\section*{Lang--Firsov transformation and phonon-mediated attraction}

\subsection*{Premises and conventions}

Electrons occupy one orbital on each of a finite number of lattice sites $i$. The operator $c_{i\sigma}$ removes an electron of spin $\sigma$ from site $i$, and $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$, $n_i=n_{i\uparrow}+n_{i\downarrow}$. A finite number of independent oscillators $m$, all with mass $M$ and angular frequency $\omega_0$, have displacements $x_m$ and momenta $p_m$. An electron on site $i$ exerts the constant real force $f_m(i)$ on oscillator $m$. The Hamiltonian is
\begin{equation}
\begin{aligned}
H={}&\varepsilon\sum_i n_i+\sum_{i\neq j,\sigma}t_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}
+U\sum_i n_{i\uparrow}n_{i\downarrow}+\frac12\sum_{i\neq j}W_{ij}\,n_in_j\\
&+\sum_m\left(\frac{p_m^2}{2M}+\frac{M\omega_0^2x_m^2}{2}\right)-\sum_{i,m}f_m(i)\,n_i\,x_m .
\end{aligned}
\label{eq:H}
\end{equation}
Here $t_{ij}=t_{ji}^*$ is the hopping amplitude, $U$ the bare on-site repulsion and $W_{ij}=W_{ji}$ the bare interaction between sites. A positive $U$ or $W_{ij}$ means repulsion.

The phonon operators $b_m$ obey $[b_m,b^\dagger_{m'}]=\delta_{mm'}$ and are introduced by
\begin{equation}
x_m=\sqrt{\frac{\hbar}{2M\omega_0}}\,(b_m+b_m^\dagger),\qquad
g_m(i)=-\frac{f_m(i)}{\sqrt{2M\hbar\omega_0^3}} .
\label{eq:g}
\end{equation}
With this sign of the dimensionless coupling $g_m(i)$, the last term of \eqref{eq:H} becomes $+\hbar\omega_0\sum_{i,m}g_m(i)\,n_i(b_m+b_m^\dagger)$.

\subsection*{Statement}

Let
\begin{equation}
S=\sum_{i,m}g_m(i)\,n_i\,(b_m^\dagger-b_m),\qquad
X_i=\exp\Big[-\sum_m g_m(i)\,(b_m^\dagger-b_m)\Big].
\label{eq:S}
\end{equation}
Then $\tilde H=e^{S}He^{-S}$ has the same spectrum as $H$, contains no term linear in the phonon operators that multiplies $n_i$, and reads
\begin{equation}
\begin{aligned}
\tilde H={}&\sum_i(\varepsilon-E_i)\,n_i+\sum_{i\neq j,\sigma}t_{ij}\,c^\dagger_{i\sigma}c_{j\sigma}\,X_i^\dagger X_j
+\sum_i(U-2E_i)\,n_{i\uparrow}n_{i\downarrow}\\
&+\frac12\sum_{i\neq j}(W_{ij}+V_{ij})\,n_in_j+\hbar\omega_0\sum_m\Big(b_m^\dagger b_m+\frac12\Big),
\end{aligned}
\label{eq:Ht}
\end{equation}
with the polaron shift $E_i$ and the phonon-mediated interaction $V_{ij}$ given by
\begin{equation}
E_i=\sum_m\frac{f_m(i)^2}{2M\omega_0^2},\qquad
V_{ij}=-\sum_m\frac{f_m(i)\,f_m(j)}{M\omega_0^2}.
\label{eq:EV}
\end{equation}
The hopping amplitude averaged over the vacuum of the transformed phonons is
\begin{equation}
\tilde t_{ij}=t_{ij}\,\langle0|X_i^\dagger X_j|0\rangle
=t_{ij}\exp\left[-\frac{E_i+E_j+V_{ij}}{2\hbar\omega_0}\right].
\label{eq:tt}
\end{equation}

\subsection*{Proof}

\paragraph{1. The transformation is unitary.} Collect the couplings to one oscillator in $G_m=\sum_i g_m(i)\,n_i$ and write $D_m=b_m^\dagger-b_m$, so that $S=\sum_mG_mD_m$. The operator $G_m$ is Hermitian, $D_m$ is anti-Hermitian, and the two commute. Hence $S^\dagger=-S$, the operator $e^S$ is unitary, and $\tilde H$ has the spectrum of $H$. Each operator $A$ in $H$ is transformed with the expansion
\begin{equation}
e^SAe^{-S}=A+[S,A]+\frac1{2!}[S,[S,A]]+\dots
\label{eq:BCH}
\end{equation}

\paragraph{2. The phonon operators are shifted.} Since $[b_m^\dagger-b_m,b_m]=-1$, the first commutator is $[S,b_m]=-G_m$. The operators $n_i$ commute with one another and with every $D_m$, so $[S,G_m]=0$ and the series stops:
\begin{equation}
e^Sb_me^{-S}=b_m-G_m,\qquad e^Sb_m^\dagger e^{-S}=b_m^\dagger-G_m .
\label{eq:shift}
\end{equation}

\paragraph{3. The linear coupling cancels.} The oscillator energy without its zero-point part, together with the coupling, is $\hbar\omega_0\sum_m[b_m^\dagger b_m+G_m(b_m+b_m^\dagger)]$. Inserting \eqref{eq:shift} gives for each $m$
\begin{equation}
\begin{aligned}
&(b_m^\dagger-G_m)(b_m-G_m)+G_m(b_m+b_m^\dagger-2G_m)\\
&\quad=b_m^\dagger b_m-G_m(b_m+b_m^\dagger)+G_m^2+G_m(b_m+b_m^\dagger)-2G_m^2\\
&\quad=b_m^\dagger b_m-G_m^2 .
\end{aligned}
\label{eq:cancel}
\end{equation}
The linear terms have cancelled. What remains of the coupling is the energy $-\hbar\omega_0\sum_mG_m^2$, which depends on the electron numbers alone.

\paragraph{4. The remaining energy is an interaction.} From \eqref{eq:g}, $\hbar\omega_0\,g_m(i)g_m(j)=f_m(i)f_m(j)/(2M\omega_0^2)$. Therefore
\begin{equation}
-\hbar\omega_0\sum_mG_m^2
=-\sum_{i,j}n_in_j\sum_m\frac{f_m(i)f_m(j)}{2M\omega_0^2}
=-\sum_iE_i\,n_i^2+\frac12\sum_{i\neq j}V_{ij}\,n_in_j ,
\label{eq:int}
\end{equation}
where the terms with $i=j$ have been separated from the others. Because $n_{i\sigma}^2=n_{i\sigma}$ for fermions,
\begin{equation}
n_i^2=n_{i\uparrow}+n_{i\downarrow}+2n_{i\uparrow}n_{i\downarrow}=n_i+2n_{i\uparrow}n_{i\downarrow}.
\label{eq:nsq}
\end{equation}
The part $-E_in_i$ lowers the level of each electron by $E_i$. The part $-2E_in_{i\uparrow}n_{i\downarrow}$ changes $U$ into $U-2E_i$. The double sum counts each pair of sites twice, and its factor $\frac12$ makes $V_{ij}$ the interaction energy of one electron on $i$ with one on $j$.

\paragraph{5. The hopping is dressed.} The relation $[n_i,c_{i\sigma}]=-c_{i\sigma}$ gives
\begin{equation}
[S,c_{i\sigma}]=-c_{i\sigma}K_i,\qquad K_i=\sum_mg_m(i)\,D_m .
\label{eq:Sc}
\end{equation}
The operators $D_m$ commute with one another and with all $n_j$, so $K_i$ commutes with $S$. The $k$-fold commutator is then $c_{i\sigma}(-K_i)^k$, and \eqref{eq:BCH} sums to
\begin{equation}
e^Sc_{i\sigma}e^{-S}=c_{i\sigma}\,e^{-K_i}=c_{i\sigma}X_i,\qquad
e^Sc_{i\sigma}^\dagger e^{-S}=c_{i\sigma}^\dagger X_i^\dagger .
\label{eq:cX}
\end{equation}
Phonon and electron operators commute, so $c^\dagger_{i\sigma}c_{j\sigma}$ becomes $c^\dagger_{i\sigma}c_{j\sigma}X_i^\dagger X_j$. The operators $n_{i\sigma}$ commute with $S$, which leaves the terms in $\varepsilon$, $U$ and $W_{ij}$ as they were. Adding the pieces of steps 3 to 5 and the zero-point energy yields \eqref{eq:Ht}.

\paragraph{6. The vacuum average.} Put $\kappa_m=g_m(i)-g_m(j)$. Since the $D_m$ commute, $X_i^\dagger X_j=\prod_m\exp[\kappa_m(b_m^\dagger-b_m)]$. If $[A,B]$ is a number, then $e^{A+B}=e^Ae^Be^{-[A,B]/2}$. With $A=\kappa_mb_m^\dagger$ and $B=-\kappa_mb_m$ one has $[A,B]=\kappa_m^2$, so
\begin{equation}
\langle0|e^{\kappa_m(b_m^\dagger-b_m)}|0\rangle
=e^{-\kappa_m^2/2}\,\langle0|e^{\kappa_mb_m^\dagger}e^{-\kappa_mb_m}|0\rangle
=e^{-\kappa_m^2/2}.
\label{eq:vac}
\end{equation}
The last step uses $b_m|0\rangle=0$ and its adjoint. The exponents add up to
\begin{equation}
\frac12\sum_m\kappa_m^2=\frac12\sum_m\left[g_m(i)^2+g_m(j)^2\right]-\sum_mg_m(i)g_m(j)
=\frac{E_i+E_j+V_{ij}}{2\hbar\omega_0},
\label{eq:expo}
\end{equation}
because $\hbar\omega_0\sum_mg_m(i)^2=E_i$ and $2\hbar\omega_0\sum_mg_m(i)g_m(j)=-V_{ij}$. This proves \eqref{eq:tt}.

\subsection*{Consequences}

\paragraph{One oscillator per site.} Let each site couple with the same strength $g$ to its own oscillator, $g_m(i)=g\,\delta_{mi}$. Then $S=g\sum_in_i(b_i^\dagger-b_i)$ and $X_i=\exp[-g(b_i^\dagger-b_i)]$. Every carrier gains the energy $E_p=g^2\hbar\omega_0$, the on-site repulsion becomes $U-2E_p$, and $V_{ij}=0$ for $i\neq j$. The hopping amplitude in the phonon vacuum is $t_{ij}e^{-g^2}$.

\paragraph{Origin and sign of the interaction.} A constant total force $F$ shifts the equilibrium of an oscillator by $F/(M\omega_0^2)$ and lowers its energy by $F^2/(2M\omega_0^2)$. For $F=f_m(i)+f_m(j)$ the square contains the cross term $2f_m(i)f_m(j)$. Divided by $2M\omega_0^2$, this term is the contribution of oscillator $m$ to $-V_{ij}$. Forces of equal sign on a shared oscillator thus give attraction, and forces of opposite sign give repulsion.

\paragraph{Bound.} The Cauchy--Schwarz inequality applied to \eqref{eq:EV} gives $|V_{ij}|\le2\sqrt{E_iE_j}$. For equal shifts $E_i=E_j=E_p$, the attraction between two sites is at most the reduction $2E_p$ of the on-site repulsion.

\paragraph{Two carriers without hopping.} For $t_{ij}=0$ the electron numbers are conserved, and the lowest states of $\tilde H$ contain no transformed phonons. Let all sites have the same shift $E_p$. Relative to $2\varepsilon$ and the zero-point energy, two carriers have the energies
\begin{equation}
\begin{aligned}
E_{\rm far}&=-2E_p,\\
E_{\rm pair}&=-2E_p+W_{12}+V_{12},\\
E_{\rm same}&=-4E_p+U .
\end{aligned}
\label{eq:three}
\end{equation}
The first value holds for sites that share no oscillator and have no bare interaction, the second for sites 1 and 2, and the third for double occupation of one site. The carriers on sites 1 and 2 are bound relative to distant ones if $W_{12}+V_{12}<0$. They are also stable against double occupation if $W_{12}+V_{12}<U-2E_p$. 

\subsection*{Illustration: a pair of Ti$^{3+}$ sites in a model of Ti$_4$O$_7$}

\paragraph{Carriers.} In formal charges, seven O$^{2-}$ ions require a total charge of $+14$ on four titanium ions. If $\nu$ of these are Ti$^{3+}$ and the others Ti$^{4+}$, then $3\nu+4(4-\nu)=14$, so $\nu=2$. A Ti$^{3+}$ ion has one electron more than Ti$^{4+}$, and this electron is the carrier. Two carriers per formula unit can therefore form one pair Ti$^{3+}$--Ti$^{3+}$. Double occupation of one site of the pair corresponds to Ti$^{2+}$--Ti$^{4+}$.

\paragraph{Model.} Each pair of sites 1 and 2 is given three oscillators of mass $M=$ 16 amu, the mass of an oxygen atom. One couples to site 1 alone and one to site 2 alone, each with force $f_l$. The third is shared and feels the same force $f_s$ from a carrier on either site. The assumed parameters are $\hbar\omega_0=$ 60 meV, $f_l=$ 1.5 eV/\AA, $f_s=$ 2 eV/\AA, $U=$ 3 eV, $W_{12}=$ 0.2 eV and $t_{12}=$ 0.2 eV. Different pairs share no oscillator, and $W_{ij}$ between them is set to zero. The results below belong to this model.

\paragraph{Energies.} The force constant is $M\omega_0^2=$ 13.8 eV/\AA$^2$. Equation \eqref{eq:EV} gives
\begin{equation}
\begin{aligned}
E_p&=\frac{f_l^2+f_s^2}{2M\omega_0^2}=227\ \text{meV},\\
V_{12}&=-\frac{f_s^2}{M\omega_0^2}=-290\ \text{meV}.
\end{aligned}
\label{eq:num}
\end{equation}
The net interaction between the two Ti$^{3+}$ sites is $W_{12}+V_{12}=$ −90.3 meV, an attraction. The on-site interaction is $U-2E_p=$ 2.55 eV and stays repulsive. By \eqref{eq:three}, without hopping the Ti$^{3+}$--Ti$^{3+}$ pair is lower in energy than two carriers in different pairs, and lower than Ti$^{2+}$--Ti$^{4+}$.

\paragraph{Hopping within the pair.} When one carrier moves from site 2 to site 1, the force on the shared oscillator does not change. Its contribution to \eqref{eq:expo} vanishes, and the exponent reduces to $f_l^2/(2M\hbar\omega_0^3)=$ 1.36. The vacuum-averaged amplitude is $\tilde t_{12}=$ 51.3 meV.

\paragraph{Reversed force.} If the force of site 2 on the shared oscillator has the opposite sign, $E_p$ is unchanged and $V_{12}$ changes sign. The net interaction is then 490 meV, a repulsion. In this model the binding of the Ti$^{3+}$ pair thus requires that the two carriers push the shared oscillator in the same direction.

The net interaction between the carriers on sites 1 and 2 is plotted against the strength $f_s$ of the force on the shared oscillator, for forces in the same and in opposite directions, with $M=$ 16 amu, $\hbar\omega_0=$ 60 meV and $W_{12}=$ 0.2 eV held fixed. Both curves start at the bare repulsion $W_{12}$. For forces in the same direction the interaction becomes attractive above $f_s=$ 1.66 eV/\AA, whereas for opposite directions the repulsion grows with $f_s$.

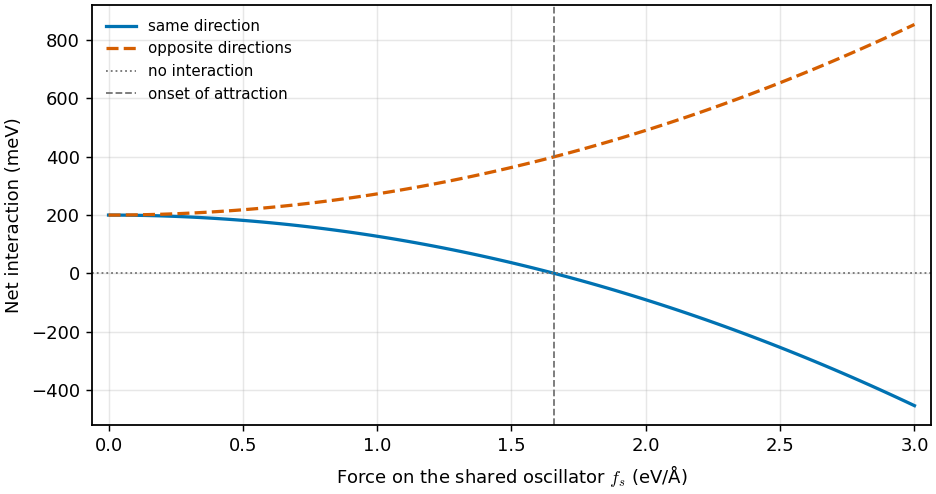

